# Eigenspinors along an arbitrary axis

## 1. The premises

> *Let $\mathbf n$ be a unit vector with polar angles $\theta,\varphi$.*

The angles are fixed by
$$\mathbf n=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta),\qquad 0\le\theta\le\pi ,$$
with $\varphi$ defined up to multiples of $2\pi$. At $\theta=0$ and $\theta=\pi$ every value of $\varphi$ names the same vector. A function of $(\theta,\varphi)$ is therefore a function of $\mathbf n$ if it has period $2\pi$ in $\varphi$ and does not depend on $\varphi$ at the two poles. Comment 9 turns on this condition.

The spin operator is $\mathbf S=\tfrac{\hbar}{2}\boldsymbol\sigma$, with
$$\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad
\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$
A spinor is a column $\chi=(a,b)^T$ of two complex numbers, written in the eigenbasis of $\sigma_z$. The row $\chi^\dagger=(a^*,b^*)$ is its adjoint, and $\chi^\dagger\chi=1$ is the normalisation. Two normalised spinors that differ by a phase factor describe the same state.

The measurement premise is the Born rule. If $\mathbf n\cdot\mathbf S$ is measured in the state $\chi$, the outcome belonging to a normalised, nondegenerate eigenspinor $\eta$ has probability $|\eta^\dagger\chi|^2$. An ideal filter that passes this outcome leaves the spin in the state $\eta$. "The state $+$ along $\mathbf n$" means the eigenstate of $\mathbf n\cdot\mathbf S$ with the upper eigenvalue.

## 2. The eigenvalues

> *The component of the spin along any axis has the values $\pm\hbar/2$.*

Multiplying the matrices above gives $\sigma_x^2=\sigma_y^2=\sigma_z^2=1$ and $\sigma_x\sigma_y=i\sigma_z=-\sigma_y\sigma_x$, together with the cyclic versions of the last relation. For real vectors $\mathbf a,\mathbf b$, collecting equal and unequal indices in the double sum yields
$$(\mathbf a\cdot\boldsymbol\sigma)(\mathbf b\cdot\boldsymbol\sigma)=\mathbf a\cdot\mathbf b+i(\mathbf a\times\mathbf b)\cdot\boldsymbol\sigma ,$$
where the first term on the right multiplies the unit matrix.

Put $\mathbf a=\mathbf b=\mathbf n$. The cross product vanishes and $(\mathbf n\cdot\boldsymbol\sigma)^2=1$. If $\mathbf n\cdot\boldsymbol\sigma\,\chi=\lambda\chi$ with $\chi\neq0$, a second application gives $\lambda^2=1$, so $\lambda$ is $+1$ or $-1$.

This leaves open whether both values occur. The trace decides: each Pauli matrix is traceless, so the two eigenvalues of $\mathbf n\cdot\boldsymbol\sigma$ add up to zero. They are therefore $+1$ and $-1$, once each. Multiplication by $\hbar/2$ gives the values of $\mathbf n\cdot\mathbf S$. Because the eigenvalues differ, each eigenspace has dimension one, and a normalised eigenspinor is fixed up to a phase factor.

## 3. The upper eigenspinor, poles included

> *Solving the eigenvalue equation gives $\chi_+=(\cos\tfrac\theta2,\ e^{i\varphi}\sin\tfrac\theta2)^T$.*

Inserting the components of $\mathbf n$ gives
$$\mathbf n\cdot\boldsymbol\sigma=\begin{pmatrix}\cos\theta&e^{-i\varphi}\sin\theta\\ e^{i\varphi}\sin\theta&-\cos\theta\end{pmatrix}.$$
The gap is in the division that follows: solving the first row for $b/a$ divides by $\sin\theta$, which is zero at the poles. Factoring avoids the division. Write $c=\cos\tfrac\theta2$ and $s=\sin\tfrac\theta2$, so that
$$1-\cos\theta=2s^2,\qquad 1+\cos\theta=2c^2,\qquad \sin\theta=2sc .$$
The two rows of $(\mathbf n\cdot\boldsymbol\sigma-1)\chi=0$ become
$$-2s^2a+2sc\,e^{-i\varphi}b=-2s\,e^{-i\varphi}\,\bigl(s\,e^{i\varphi}a-c\,b\bigr)=0,$$
$$2sc\,e^{i\varphi}a-2c^2b=2c\,\bigl(s\,e^{i\varphi}a-c\,b\bigr)=0 .$$
Both contain the same bracket. Since $s^2+c^2=1$, the prefactors cannot both vanish. The pair of equations is thus equivalent, for every $\theta$ from $0$ to $\pi$, to the single condition
$$s\,e^{i\varphi}a=c\,b .$$
Its solutions are $a=\kappa c$, $b=\kappa e^{i\varphi}s$ with a complex number $\kappa$. The norm squared is $|\kappa|^2(c^2+s^2)=|\kappa|^2$, so normalisation requires $|\kappa|=1$. The choice $\kappa=1$ gives
$$\chi_+(\mathbf n)=\begin{pmatrix}\cos\frac\theta2\\[2pt] e^{i\varphi}\sin\frac\theta2\end{pmatrix}.$$
The number $\kappa$ may be a different phase factor for each $\mathbf n$. This freedom is what "phase choice" means below.

## 4. The lower eigenspinor and the opposite axis

> *The other eigenspinor is $\chi_-=(-e^{-i\varphi}\sin\tfrac\theta2,\ \cos\tfrac\theta2)^T$.*

The same factoring applies to $(\mathbf n\cdot\boldsymbol\sigma+1)\chi=0$:
$$2c^2a+2sc\,e^{-i\varphi}b=2c\,\bigl(c\,a+s\,e^{-i\varphi}b\bigr)=0,$$
$$2sc\,e^{i\varphi}a+2s^2b=2s\,e^{i\varphi}\bigl(c\,a+s\,e^{-i\varphi}b\bigr)=0 .$$
The remaining condition is $c\,a=-s\,e^{-i\varphi}b$. It is solved by $a=-e^{-i\varphi}s$, $b=c$, which is already normalised. Orthogonality follows directly:
$$\chi_+^\dagger\chi_-=c\,(-e^{-i\varphi}s)+e^{-i\varphi}s\,c=0 .$$

There is a second way to reach this state. Since $(-\mathbf n)\cdot\boldsymbol\sigma=-(\mathbf n\cdot\boldsymbol\sigma)$, the state $-$ along $\mathbf n$ is the state $+$ along $-\mathbf n$. The opposite vector has the angles $\pi-\theta$ and $\varphi+\pi$. Inserting them in the formula for $\chi_+$ gives
$$\chi_+(-\mathbf n)=\begin{pmatrix}\sin\frac\theta2\\[2pt]-e^{i\varphi}\cos\frac\theta2\end{pmatrix}=-e^{i\varphi}\,\chi_-(\mathbf n).$$
The two columns look different, yet they differ by a phase factor and describe one state. Comparing eigenspinors entry by entry is therefore no test of whether they agree; one has to ask whether one is a multiple of the other.

## 5. Why half the angle appears

> *The spinor $\chi_+(\mathbf n)$ points along $\mathbf n$.*

A column of two complex numbers has no direction in space by itself. The statement concerns the mean values of the three Pauli matrices. For $\chi=(a,b)^T$ they are
$$\chi^\dagger\sigma_x\chi=2\,\mathrm{Re}(a^*b),\qquad \chi^\dagger\sigma_y\chi=2\,\mathrm{Im}(a^*b),\qquad \chi^\dagger\sigma_z\chi=|a|^2-|b|^2 .$$
With $a=c$ and $b=e^{i\varphi}s$ one has $a^*b=sc\,e^{i\varphi}=\tfrac12\sin\theta\,e^{i\varphi}$ and $|a|^2-|b|^2=c^2-s^2=\cos\theta$. Hence
$$\chi_+^\dagger\,\boldsymbol\sigma\,\chi_+=\mathbf n .$$
The mean values are quadratic in the components, and squares and products of half-angle functions are functions of the full angle. Opposite directions, an angle $\pi$ apart in space, thus belong to orthogonal spinors.

The converse also holds: every normalised spinor is $+$ along some axis. Given $|a|^2+|b|^2=1$, there is one $\theta$ in $[0,\pi]$ with $|a|=\cos\tfrac\theta2$ and $|b|=\sin\tfrac\theta2$. If neither component vanishes, let $\varphi$ be the phase of $b$ minus the phase of $a$. Taking the phase of $a$ out as a common factor leaves $\chi_+(\mathbf n)$. If a component vanishes, the state is $+$ along $\mathbf e_z$ or $-\mathbf e_z$.

## 6. An object without a phase

> *Introduce the projector $P(\mathbf n)=\tfrac12(1+\mathbf n\cdot\boldsymbol\sigma)$.*

The link between this matrix and the eigenspinor is one multiplication:
$$\chi_+\chi_+^\dagger=\begin{pmatrix}c^2&sc\,e^{-i\varphi}\\ sc\,e^{i\varphi}&s^2\end{pmatrix}
=\frac12\begin{pmatrix}1+\cos\theta&e^{-i\varphi}\sin\theta\\ e^{i\varphi}\sin\theta&1-\cos\theta\end{pmatrix}=\frac{1+\mathbf n\cdot\boldsymbol\sigma}{2}.$$
If $\chi_+$ is replaced by $\kappa\chi_+$ with $|\kappa|=1$, the left side gains the factor $\kappa\kappa^*=1$. The projector depends on the axis and not on the phase choice. Its entries are linear in the components of $\mathbf n$, so it is smooth on the whole sphere.

## 7. The probability for two axes

> *A spin prepared $+$ along $\mathbf n_1$ is found $+$ along $\mathbf n_2$ with probability $\cos^2(\gamma/2)$.*

Here $\gamma$ is the angle between the axes, $\cos\gamma=\mathbf n_1\cdot\mathbf n_2$ with $0\le\gamma\le\pi$. Write $\chi_1=\chi_+(\mathbf n_1)$ and $\chi_2=\chi_+(\mathbf n_2)$. By the Born rule the probability is
$$p_+=|\chi_2^\dagger\chi_1|^2=\chi_2^\dagger\,\chi_1\chi_1^\dagger\,\chi_2=\mathrm{tr}\bigl(\chi_2\chi_2^\dagger\,\chi_1\chi_1^\dagger\bigr)=\mathrm{tr}\bigl[P(\mathbf n_2)P(\mathbf n_1)\bigr].$$
The third equality uses that a number equals its own trace and that factors may be moved cyclically under a trace. Expanding the projectors gives
$$p_+=\tfrac14\,\mathrm{tr}\bigl[1+\mathbf n_1\cdot\boldsymbol\sigma+\mathbf n_2\cdot\boldsymbol\sigma+(\mathbf n_2\cdot\boldsymbol\sigma)(\mathbf n_1\cdot\boldsymbol\sigma)\bigr].$$
The unit matrix has trace 2. The two linear terms are traceless. By the product rule of comment 2 the last term is $\mathbf n_1\cdot\mathbf n_2$ times the unit matrix plus a traceless matrix, so it contributes $2\,\mathbf n_1\cdot\mathbf n_2$. Therefore
$$\boxed{\,p_+=\frac{1+\mathbf n_1\cdot\mathbf n_2}{2}=\frac{1+\cos\gamma}{2}=\cos^2\frac\gamma2\,}$$
The two outcomes exhaust the possibilities, so the probability of $-$ along $\mathbf n_2$ is
$$p_-=1-p_+=\frac{1-\mathbf n_1\cdot\mathbf n_2}{2}=\sin^2\frac\gamma2 .$$
Parallel axes give $p_+=1$, perpendicular axes $p_+=\tfrac12$, and opposite axes $p_+=0$.

The two curves cross where the axes are perpendicular, and there they are also steepest, while near parallel and opposite axes they are flat. Plotted are the probabilities $p_+$ and $p_-$ against the angle $\gamma$ between the axes, the only parameter on which they depend.

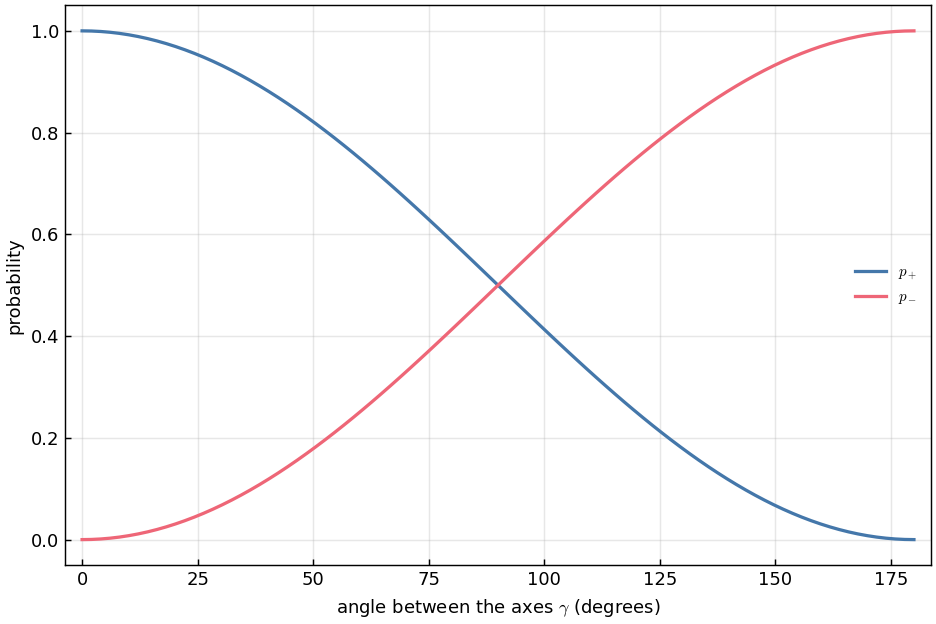

> *Without loss of generality, take $\mathbf n_1$ along $z$.*

The derivation above justifies this step after the fact, since $p_+$ depends on the axes through $\mathbf n_1\cdot\mathbf n_2$ alone. The components confirm it without a special frame. With $c_j=\cos\tfrac{\theta_j}2$ and $s_j=\sin\tfrac{\theta_j}2$,
$$\chi_2^\dagger\chi_1=c_1c_2+s_1s_2\,e^{i(\varphi_1-\varphi_2)},$$
$$|\chi_2^\dagger\chi_1|^2=c_1^2c_2^2+s_1^2s_2^2+2\,s_1c_1\,s_2c_2\cos(\varphi_1-\varphi_2).$$
The first two terms add up to
$$\tfrac14\bigl[(1+\cos\theta_1)(1+\cos\theta_2)+(1-\cos\theta_1)(1-\cos\theta_2)\bigr]=\tfrac12(1+\cos\theta_1\cos\theta_2),$$
and the third is $\tfrac12\sin\theta_1\sin\theta_2\cos(\varphi_1-\varphi_2)$. Their sum is $\tfrac12(1+\mathbf n_1\cdot\mathbf n_2)$, because
$$\mathbf n_1\cdot\mathbf n_2=\cos\theta_1\cos\theta_2+\sin\theta_1\sin\theta_2\cos(\varphi_1-\varphi_2).$$
The modulus of the amplitude is $\cos(\gamma/2)$. The amplitude itself can be complex, and its phase changes with the phase choices for $\chi_1$ and $\chi_2$.

## 8. The same spinor from a rotation

> *Equivalently, rotate the spin-up state: $\chi=e^{-i\varphi\sigma_z/2}\,e^{-i\theta\sigma_y/2}\,(1,0)^T$.*

Because $\sigma_k^2=1$, the even and odd terms of the exponential series sum separately:
$$e^{-i\alpha\sigma_k/2}=\cos\tfrac\alpha2-i\sigma_k\sin\tfrac\alpha2 .$$
The rotation about $y$ turns $(1,0)^T$ into $(c,s)^T$. The rotation about $z$ multiplies the upper component by $e^{-i\varphi/2}$ and the lower one by $e^{i\varphi/2}$. The result is
$$\begin{pmatrix}e^{-i\varphi/2}\cos\frac\theta2\\[2pt] e^{i\varphi/2}\sin\frac\theta2\end{pmatrix}=e^{-i\varphi/2}\,\chi_+(\mathbf n).$$
It is "equivalent" in the sense that it describes the same state. As a function of the axis it behaves differently: under $\varphi\to\varphi+2\pi$ the vector $\mathbf n$ returns to itself and this column changes sign. Restricting $\varphi$ to $0\le\varphi<2\pi$ makes the column single-valued away from the poles, at the price of a jump across the half-circle $\varphi=0$. The factor $e^{i\varphi/2}$ that leads back to $\chi_+$ removes the jump. The next comment shows what remains.

## 9. No phase choice is smooth on the whole sphere

> *The phase of the eigenspinor is a matter of convention.*

At each single axis it is. For all axes together, the convention cannot be made continuous.

**Where the standard choice fails.** In terms of the components of $\mathbf n$,
$$\cos\tfrac\theta2=\sqrt{\tfrac{1+n_z}{2}},\qquad e^{i\varphi}\sin\tfrac\theta2=\frac{n_x+i\,n_y}{\sqrt{2(1+n_z)}} .$$
Both expressions are smooth for $n_z>-1$, so $\chi_+$ is smooth everywhere except at the south pole $\mathbf n=-\mathbf e_z$. There the formula gives $(0,e^{i\varphi})^T$, which depends on the meridian along which the pole is approached. The choice $e^{-i\varphi}\chi_+=(e^{-i\varphi}\cos\tfrac\theta2,\ \sin\tfrac\theta2)^T$ repairs the south pole and fails in the same way at the north pole.

**Why no other choice succeeds.** Suppose that $\chi(\mathbf n)=(a,b)^T$ is a normalised eigenspinor for $+1$ and continuous on the whole sphere. By comment 3 there is a phase factor $\kappa(\mathbf n)$ with
$$a=\kappa\cos\tfrac\theta2,\qquad b=\kappa\,e^{i\varphi}\sin\tfrac\theta2 .$$
The proof counts turns. When $\varphi$ runs from $0$ to $2\pi$ at fixed $\theta$, a continuous, nonvanishing function on that circle of latitude returns to its starting value. Its phase then changes by $2\pi w$ with an integer $w$, the winding number. Three properties are needed:

- a constant has $w=0$;
- the winding number of a product is the sum of the winding numbers;
- $w$ does not change under a continuous deformation during which the function stays nonzero, since an integer that varies continuously is constant.

*Upper component.* For $0\le\theta<\pi$ the modulus $|a|=\cos\tfrac\theta2$ is nonzero. Shrinking the circle to the north pole is a continuous deformation, and at the pole $a$ has one value for all $\varphi$. Hence $w_a=0$ on every circle with $0<\theta<\pi$.

*Lower component.* For $0<\theta\le\pi$ the modulus $|b|=\sin\tfrac\theta2$ is nonzero. Shrinking the circle to the south pole gives $w_b=0$ on every circle with $0<\theta<\pi$.

*Comparison.* On any such circle $b=e^{i\varphi}\tan\tfrac\theta2\;a$. The factor $\tan\tfrac\theta2$ is a positive constant there, and $e^{i\varphi}$ winds once. Hence $w_b=w_a+1$.

The three statements together say $0=0+1$. The supposed spinor does not exist. A smooth choice would be continuous, so there is no smooth one either. The same holds for the lower eigenvalue: a continuous choice of $-$ along $\mathbf n$ would, through $\mathbf n\to-\mathbf n$, be a continuous choice of $+$.

**What normalisation has to do with it.** The column
$$(1+\mathbf n\cdot\boldsymbol\sigma)\begin{pmatrix}1\\0\end{pmatrix}=\begin{pmatrix}1+n_z\\ n_x+i\,n_y\end{pmatrix}=2\cos\tfrac\theta2\;\chi_+(\mathbf n)$$
is smooth on the whole sphere and satisfies the eigenvalue equation for $+1$. It does not contradict the proof, because it vanishes at the south pole and cannot be normalised there. Any continuous solution must have such a zero: without one, division by its norm would produce the spinor that was just excluded.

**What is unaffected.** The probability of comment 7 is a trace of projectors, and these are smooth and free of the phase. The obstruction concerns the columns that represent the states, not the predictions.

## 10. Silver atoms through two magnets at 60°

> *The second magnet splits the beam again.*

The model takes each silver atom as a spin one-half whose path in a Stern–Gerlach magnet with axis $\mathbf n$ reveals the sign of $\mathbf n\cdot\mathbf S$. The first magnet has the axis $\mathbf n_1$, and its $-$ beam is stopped. The spin state does not change between the magnets. The second magnet has the axis $\mathbf n_2$, and the atoms are independent of one another.

Let both axes lie in the $xz$ plane with $\varphi_1=\varphi_2=0$, the first tilted by $\theta_1=$ 15° from $z$ and the second by $\theta_2=$ 75°. The angle between them is $\gamma=\theta_2-\theta_1=$ 60°. The two prepared columns are

| | upper component | lower component |
|---|---|---|
| $\chi_+(\mathbf n_1)$ | 0.9914 | 0.1305 |
| $\chi_+(\mathbf n_2)$ | 0.7934 | 0.6088 |

Their overlap is $c_1c_2+s_1s_2=\cos\tfrac{\theta_2-\theta_1}{2}=$ 0.8660. Its square gives $p_+=$ 0.750, and the remainder is $p_-=$ 0.250. The tilt $\theta_1$ has dropped out, as comment 7 requires.

Suppose that 4000 atoms enter the second magnet. The expected numbers are $Np_+=$ 3000 in the $+$ beam and $Np_-=$ 1000 in the $-$ beam. For independent atoms the count $N_+$ follows the binomial distribution, with standard deviation
$$\sqrt{Np_+p_-}=\sqrt N\,\cos\tfrac\gamma2\,\sin\tfrac\gamma2=\tfrac12\sqrt N\,\sin\gamma ,$$
here 27.4 atoms.

The counts can also be read backwards, as a measurement of the angle through $\cos\gamma=2N_+/N-1$. Since $dp_+/d\gamma=-\tfrac12\sin\gamma$, a small deviation $\delta N_+$ shifts the inferred angle by $\delta\gamma=-2\,\delta N_+/(N\sin\gamma)$ to first order, for $0<\gamma<\pi$. Inserting the standard deviation of $N_+$ cancels $\sin\gamma$ and leaves
$$\Delta\gamma=\frac1{\sqrt N},$$
which is 0.906° for this beam. To this order the uncertainty is the same for every angle strictly between $0$ and $\pi$.